# Apparent activation energy of the threading density in graded growth

**Premises and conventions.** A model Si$_{1-x}$Ge$_x$ layer with the diamond lattice grows along [001] on a thick, rigid substrate at temperature $T$. We write $\beta=1/kT$, with $k$ the Boltzmann constant. The layer thickness is $h$, the growth rate is $R=dh/dt$, and the grading per thickness, $G=dx/dh>0$, is constant during a run. The misfit strain $\varepsilon_m$ relative to the substrate rises by $f>0$ per unit Ge fraction. Strains are small, and compression is counted positive.

The threading density $\rho$ is the number of threading dislocations that cross unit area of the surface. All threads are taken to be mobile and to glide at one speed $v$, measured along the misfit segment that each leaves behind. The coefficient $f$, the length $b$ of the Burgers vector and the elastic constants are taken as independent of $T$ and $x$.

## Problem 1. Strain relieved by gliding threads

The threads glide on {111} planes and lay down 60° misfit segments, in equal amounts along $[110]$ and $[1\bar10]$. For each line direction, the four Burgers vectors that relieve the misfit occur equally often. Find the plastic strain $\delta$ produced by a total misfit length $\Lambda$ per unit area, and find its rate of change.

**Solution.** Take a line along $[1\bar10]$. The in-plane unit vector perpendicular to it is $\mathbf e=(1,1,0)/\sqrt2$. With the line sense chosen so that a component along $+\mathbf e$ relieves the misfit, the four Burgers vectors are

$$\frac{b}{\sqrt2}(1,0,\pm1),\qquad \frac{b}{\sqrt2}(0,1,\pm1).$$

Each has the component $b/2$ along $\mathbf e$. Their screw components and their components along [001] cancel in the average, which is therefore $(b/2)\,\mathbf e$.

An array of parallel lines with mean spacing $d$ accommodates a displacement $b/2$ in each distance $d$, so it relieves a strain $b/(2d)$ across the lines. Its line length per unit area is $1/d$. Each of the two arrays holds half of the total length, so $1/d=\Lambda/2$. The arrays relieve equal strains in perpendicular directions, and the relief is equibiaxial:

$$\delta=\frac b2\cdot\frac\Lambda2=\frac{b\Lambda}{4}.$$

In a time $dt$ each thread adds a length $v\,dt$ of misfit line. Hence $d\Lambda/dt=\rho v$, and

$$\frac{d\delta}{dt}=\frac{b\rho v}{4}.\tag{1}$$

## Problem 2. Glide speed at a given driving strain

The elastic strain at the growth surface is $\varepsilon_m-\delta$. A constant part $\varepsilon_c$ of it is taken to balance line tension and obstacles, and the threads respond to the remainder, the driving strain

$$\varepsilon=\varepsilon_m-\delta-\varepsilon_c.$$

For $\varepsilon>0$, adopt the glide law $v=v_0(\tau/\tau_0)^m e^{-U\beta}$, where $\tau$ is the shear stress that $\varepsilon$ produces on the slip system. The glide activation energy $U>0$, the exponent $m>0$, the speed $v_0$ and the reference stress $\tau_0$ are constants. Express $v$ through $\varepsilon$.

**Solution.** The surface is free of traction, so $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$, which gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then

$$\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.\tag{2}$$

The stress tensor is $M\varepsilon\,\mathrm{diag}(1,1,0)$. For the slip direction $\hat{\mathbf b}=(1,0,1)/\sqrt2$ and the plane normal $\hat{\mathbf n}=(1,1,-1)/\sqrt3$, the resolved stress is

$$\tau=\hat{\mathbf b}\cdot\boldsymbol\sigma\cdot\hat{\mathbf n}=\frac{M\varepsilon}{\sqrt6}.$$

The other slip systems of Problem 1 are related to this one by symmetry and carry a stress of the same magnitude. Therefore

$$v=v_0\left(\frac{M\varepsilon}{\sqrt6\,\tau_0}\right)^{m}e^{-U\beta}.\tag{3}$$

## Problem 3. The steady-state density

(a) Find the density $\rho_s$ that holds the driving strain at a prescribed value $\varepsilon_*$ while the layer grows.

(b) Let the density have any constant value $\rho>0$. Show that the driving strain settles to a stable value, and find the thickness over which a small deviation decays when $\rho=\rho_s$.

**Solution.** (a) Grading adds misfit at the rate $d\varepsilon_m/dt=fGR$, and glide removes strain at the rate (1):

$$\frac{d\varepsilon}{dt}=fGR-\frac{b\rho v}{4}.\tag{4}$$

Write $v_*$ for the speed (3) at $\varepsilon=\varepsilon_*$. The right side of (4) vanishes at this strain when

$$\rho_s=\frac{4fGR}{b\,v_*}.\tag{5}$$

The ratio $v_*/R$ is the distance that a thread glides per unit of thickness grown. Equation (5) states that $\rho_s$ times this ratio equals $4fG/b$, the misfit length that must be laid down per unit area and unit thickness.

(b) Divide (4) by $R$, and use $v=v_*(\varepsilon/\varepsilon_*)^m$ together with (5):

$$\frac{d\varepsilon}{dh}=fG\left[1-\frac{\rho}{\rho_s}\left(\frac{\varepsilon}{\varepsilon_*}\right)^m\right].$$

The bracket decreases monotonically with $\varepsilon$ and vanishes at

$$\varepsilon_\infty=\varepsilon_*\left(\frac{\rho_s}{\rho}\right)^{1/m}.$$

The strain rises when it is below $\varepsilon_\infty$ and falls when it is above, so this value is stable. It follows that $\rho_s$ is the smallest constant density for which the strain settles at or below $\varepsilon_*$. A layer that keeps a density above $\rho_s$ reaches its steady state at a driving strain below $\varepsilon_*$.

For $\rho=\rho_s$, put $\varepsilon=\varepsilon_*+\eta$. To first order in $\eta$, $d\eta/dh=-\eta/h_r$, with

$$h_r=\frac{\varepsilon_*}{m f G}.\tag{6}$$

At fixed $G$ and $\varepsilon_*$, this decay thickness depends on neither the temperature nor the growth rate.

## Problem 4. The apparent activation energy

At fixed gas supply, let the growth rate be $R=R_0e^{-E_R\beta}$, with a constant prefactor $R_0$ and a constant growth activation energy $E_R\ge0$. Compare steady states at different temperatures, and define

$$E_{\rm app}=\frac{d\ln\rho_s}{d\beta}.$$

With this sign convention, a positive $E_{\rm app}$ means a density that falls on heating.

(a) Find $\rho_s(T)$ and $E_{\rm app}$ at fixed $G$ and fixed $\varepsilon_*$. When does hotter growth lower the density?

(b) Express the same dependence as a relation between $\rho_s$ and $R$.

(c) Find $E_{\rm app}$ if the grading per time, $dx/dt=GR$, is held fixed in place of $G$.

**Solution.** (a) Insert (3) and the growth law into (5):

$$\boxed{\rho_s=\frac{4fGR_0}{b\,v_0}\left(\frac{\sqrt6\,\tau_0}{M\varepsilon_*}\right)^{m}\exp\left(\frac{U-E_R}{kT}\right)}\tag{7}$$

Under the stated premises, every factor in front of the exponential is independent of temperature. Since $d\beta/dT=-1/kT^2$,

$$E_{\rm app}=U-E_R,\qquad \frac{d\ln\rho_s}{dT}=-\frac{U-E_R}{kT^2}.\tag{8}$$

Hotter growth lowers the density if and only if $U>E_R$. For $U=E_R$ the density is independent of temperature, and for $U<E_R$ it rises on heating. The reason lies in (5): heating speeds up both the glide and the supply of misfit, and the density follows their ratio $R/v_*$.

For two temperatures $T_1<T_2$, define $\Delta\beta=1/kT_1-1/kT_2>0$. Then

$$\frac{\rho_s(T_2)}{\rho_s(T_1)}=\exp\left[-(U-E_R)\,\Delta\beta\right].\tag{9}$$

(b) For $E_R>0$, the growth law gives $\beta=-\ln(R/R_0)/E_R$. Substitution in (7) yields

$$\rho_s\propto R^{\,1-U/E_R}$$

when the rate is changed through the temperature. When the rate is changed through the gas supply at fixed temperature, $v_*$ stays constant and (5) gives $\rho_s\propto R$.

(c) If $G$ and $\varepsilon_*$ are allowed to differ from one temperature to another, the logarithmic derivative of (7) is

$$E_{\rm app}=U-E_R+\frac{d\ln G}{d\beta}-m\,\frac{d\ln\varepsilon_*}{d\beta}.$$

Holding $GR$ fixed makes $d\ln G/d\beta=E_R$. At fixed $\varepsilon_*$ the result is then $E_{\rm app}=U$. The same value follows at fixed $G$ if the gas supply is adjusted to keep $R$ constant, which amounts to setting $E_R=0$ in (8).

## Problem 5. Surface reaction in series with gas transport

Let the precursor have partial pressure $p$ in the gas stream and $p_s$ at the surface. Transport supplies material at the rate $R_t(1-p_s/p)$, with $R_t$ independent of temperature. A first-order surface reaction consumes it at the rate $R_s\,p_s/p$, with $R_s\propto e^{-E_s\beta}$ and $E_s>0$. Find $E_{\rm app}$ at fixed $p$, $G$ and $\varepsilon_*$, and locate any extremum of $\rho_s(T)$.

**Solution.** In steady growth both rates equal $R$. Equating them gives

$$\theta\equiv\frac{p_s}{p}=\frac{R_t}{R_s+R_t},\qquad R=\frac{R_sR_t}{R_s+R_t}.\tag{10}$$

Differentiation of $1/R=1/R_s+1/R_t$ gives $d\ln R/d\beta=-E_sR/R_s=-E_s\theta$. Equation (5) was derived without a growth law, so it still applies:

$$E_{\rm app}=U-E_s\theta,\qquad \frac{dE_{\rm app}}{d\beta}=-E_s^2\,\theta(1-\theta)<0.\tag{11}$$

Because $0<\theta<1$, the case $E_s\le U$ gives $E_{\rm app}>0$, and the density falls on heating at every temperature.

For $E_s>U$, the slope vanishes at $\theta=U/E_s$, that is, at $R_s=R_t(E_s-U)/U$. The second derivative in (11) is negative, so this point is a maximum of the density. If $R_s=R_1$ at a reference temperature $T_1$, the temperature $T_m$ of the maximum and the growth rate there follow from

$$\frac1{kT_m}=\frac1{kT_1}-\frac1{E_s}\ln\left(\frac{R_t}{R_1}\,\frac{E_s-U}{U}\right),\qquad R(T_m)=R_t\left(1-\frac U{E_s}\right).\tag{12}$$

The maximum exists provided that the expression for $1/kT_m$ is positive. Heating raises the density below $T_m$ and lowers it above $T_m$.

## Problem 6. Extracting the glide energy from two runs

Two steady-state runs with the same $G$ and $\varepsilon_*$ obey the premises of Problem 4. They give the following made-up readings. Find $E_{\rm app}$, $E_R$ and $U$.

| Run | Temperature (K) | Growth rate (nm/s) | Threading density (cm⁻²) |
|---|---|---|---|
| a | 850 | 1.0 | 2.0 × 10⁶ |
| b | 950 | 4.0 | 8.0 × 10⁵ |

**Solution.** The two temperatures give $\Delta\beta$ = 1.44 eV⁻¹. From (9) and the growth law,

$$E_{\rm app}=\frac{\ln(\rho_a/\rho_b)}{\Delta\beta},\qquad E_R=\frac{\ln(R_b/R_a)}{\Delta\beta}.$$

The values are $E_{\rm app}$ = 0.638 eV and $E_R$ = 0.965 eV. By (8), the glide energy is their sum:

$$U=\frac{1}{\Delta\beta}\ln\frac{\rho_a/R_a}{\rho_b/R_b}.$$

This gives $U$ = 1.60 eV. The glide energy is thus the slope of $\ln(\rho_s/R)$ against $\beta$. Identifying it with the slope of $\ln\rho_s$ would underestimate it by $E_R$.

## Problem 7. A Ge-rich graded layer

A model layer is graded from $x$ = 0.8 to $x$ = 1.0 at $G$ = 0.1 µm⁻¹. At $T_1$ = 850 K it grows at $R_1$ = 1.0 nm/s. The following parameters are assumed:

- glide activation energy $U$ = 1.6 eV and stress exponent $m$ = 1.5;
- glide speed 2 µm/s at $T_1$ under the stress $\tau_0$ = 10 MPa;
- Burgers vector length $b$ = 0.4 nm and misfit coefficient $f$ = 0.04;
- driving strain $\varepsilon_*$ = 0.0002.

The whole layer is assigned the elastic constants of Ge, $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (compiled values, Råsander 2015). All results below belong to this model.

(a) Find the steady-state density at $T_1$ and the decay thickness.

(b) The temperature is raised to $T_2$ = 950 K at fixed $G$ and $\varepsilon_*$. Find the new density for four assumed growth laws: A, with $E_R=0$; B, with $E_R$ = 1.0 eV; C, with $E_R=U$; and D, with $E_R$ = 2.0 eV.

(c) Decide whether the trends for B and D survive an assumed uncertainty of ±0.1 eV in $U$.

(d) Let law D describe the surface rate $R_s$, in series with an assumed transport limit $R_t$ = 10 nm/s. Describe the density between $T_1$ and $T_2$.

**Solution.** (a) Equation (2) gives $M$ = 141 GPa, so the resolved stress is $\tau$ = 11.5 MPa. The glide law gives $v_*$ = 2.48 µm/s. Misfit is supplied at the rate $fGR_1$ = 4.00 × 10⁻⁶ s⁻¹, and (5) gives

$\rho_s(T_1)$ = 1.61 × 10⁶ cm⁻².

From (6), $h_r$ = 33.3 nm. The graded layer is 2 µm thick, which is 60 decay thicknesses.

(b) Heating multiplies the glide speed by $e^{U\Delta\beta}$ = 9.97 under all four laws. It multiplies the growth rate by $e^{E_R\Delta\beta}$. Equations (8) and (9) give:

| Law | $E_R$ (eV) | $E_{\rm app}$ (eV) | $R(T_2)$ (nm/s) | $\rho_s(T_2)/\rho_s(T_1)$ | $\rho_s(T_2)$ (cm⁻²) |
|---|---|---|---|---|---|
| A | 0 | 1.60 | 1 | 0.100 | 1.62 × 10⁵ |
| B | 1.0 | 0.600 | 4.21 | 0.422 | 6.82 × 10⁵ |
| C | 1.6 | 0 | 9.97 | 1 | 1.61 × 10⁶ |
| D | 2.0 | −0.400 | 17.7 | 1.78 | 2.87 × 10⁶ |

The density falls under A and B, is unchanged under C, and rises under D, although the threads speed up by the same factor in every case.

(c) By (9), a shift $\Delta U$ multiplies the density ratio by $e^{-\Delta U\Delta\beta}$. Over the stated range of $U$, the ratio for B lies between 0.366 and 0.487, and the ratio for D lies between 1.54 and 2.05. The first range is entirely below 1 and the second entirely above 1, so both trends survive.

(d) Here $E_s$ = 2.0 eV exceeds $U$, and $R_s(T_1)=R_1$. Equation (12) places the maximum at $T_m$ = 880 K, which lies between $T_1$ and $T_2$. Equations (10), (11) and (5) give:

| Temperature (K) | $R$ (nm/s) | $E_{\rm app}$ (eV) | $\rho_s$ (cm⁻²) |
|---|---|---|---|
| 850 | 0.909 | −0.218 | 1.47 × 10⁶ |
| 880 | 2 | 0 | 1.55 × 10⁶ |
| 950 | 6.39 | 0.878 | 1.04 × 10⁶ |

The density first rises, passes through its maximum, and at $T_2$ is below its value at $T_1$. In this Ge-rich model layer, at fixed grading per thickness and fixed driving strain, heating lowers the steady-state threading density in just those temperature ranges where the activation energy of the growth rate, $-d\ln R/d\beta$, is below the glide energy of 1.6 eV.

Inserting the growth laws of (b) and (d) into (5) gives the curves of $\rho_s(T)$ in the figure, all at $G$ = 0.1 µm⁻¹, $\varepsilon_*$ = 0.0002 and $U$ = 1.6 eV. Laws A to D share one density at $T_1$ = 850 K and fan out according to the sign and size of $U-E_R$. With the transport limit $R_t$ = 10 nm/s, the density stays close to law D at low temperature, passes through its maximum at $T_m$ = 880 K, and then falls as transport holds back the growth rate.

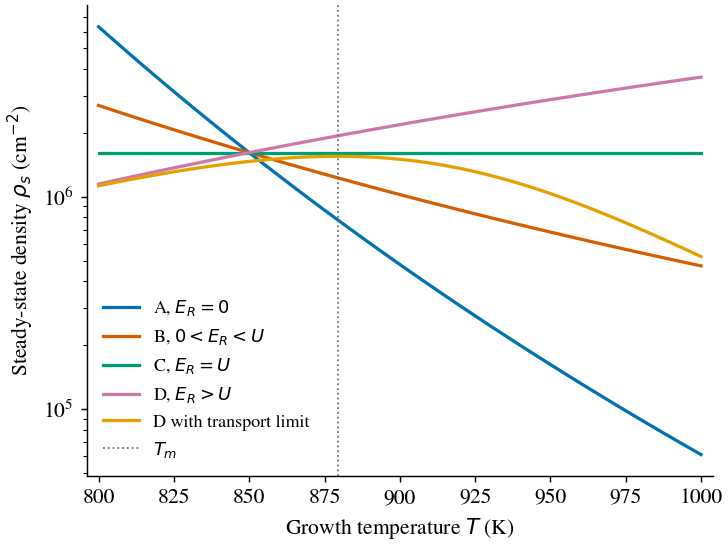

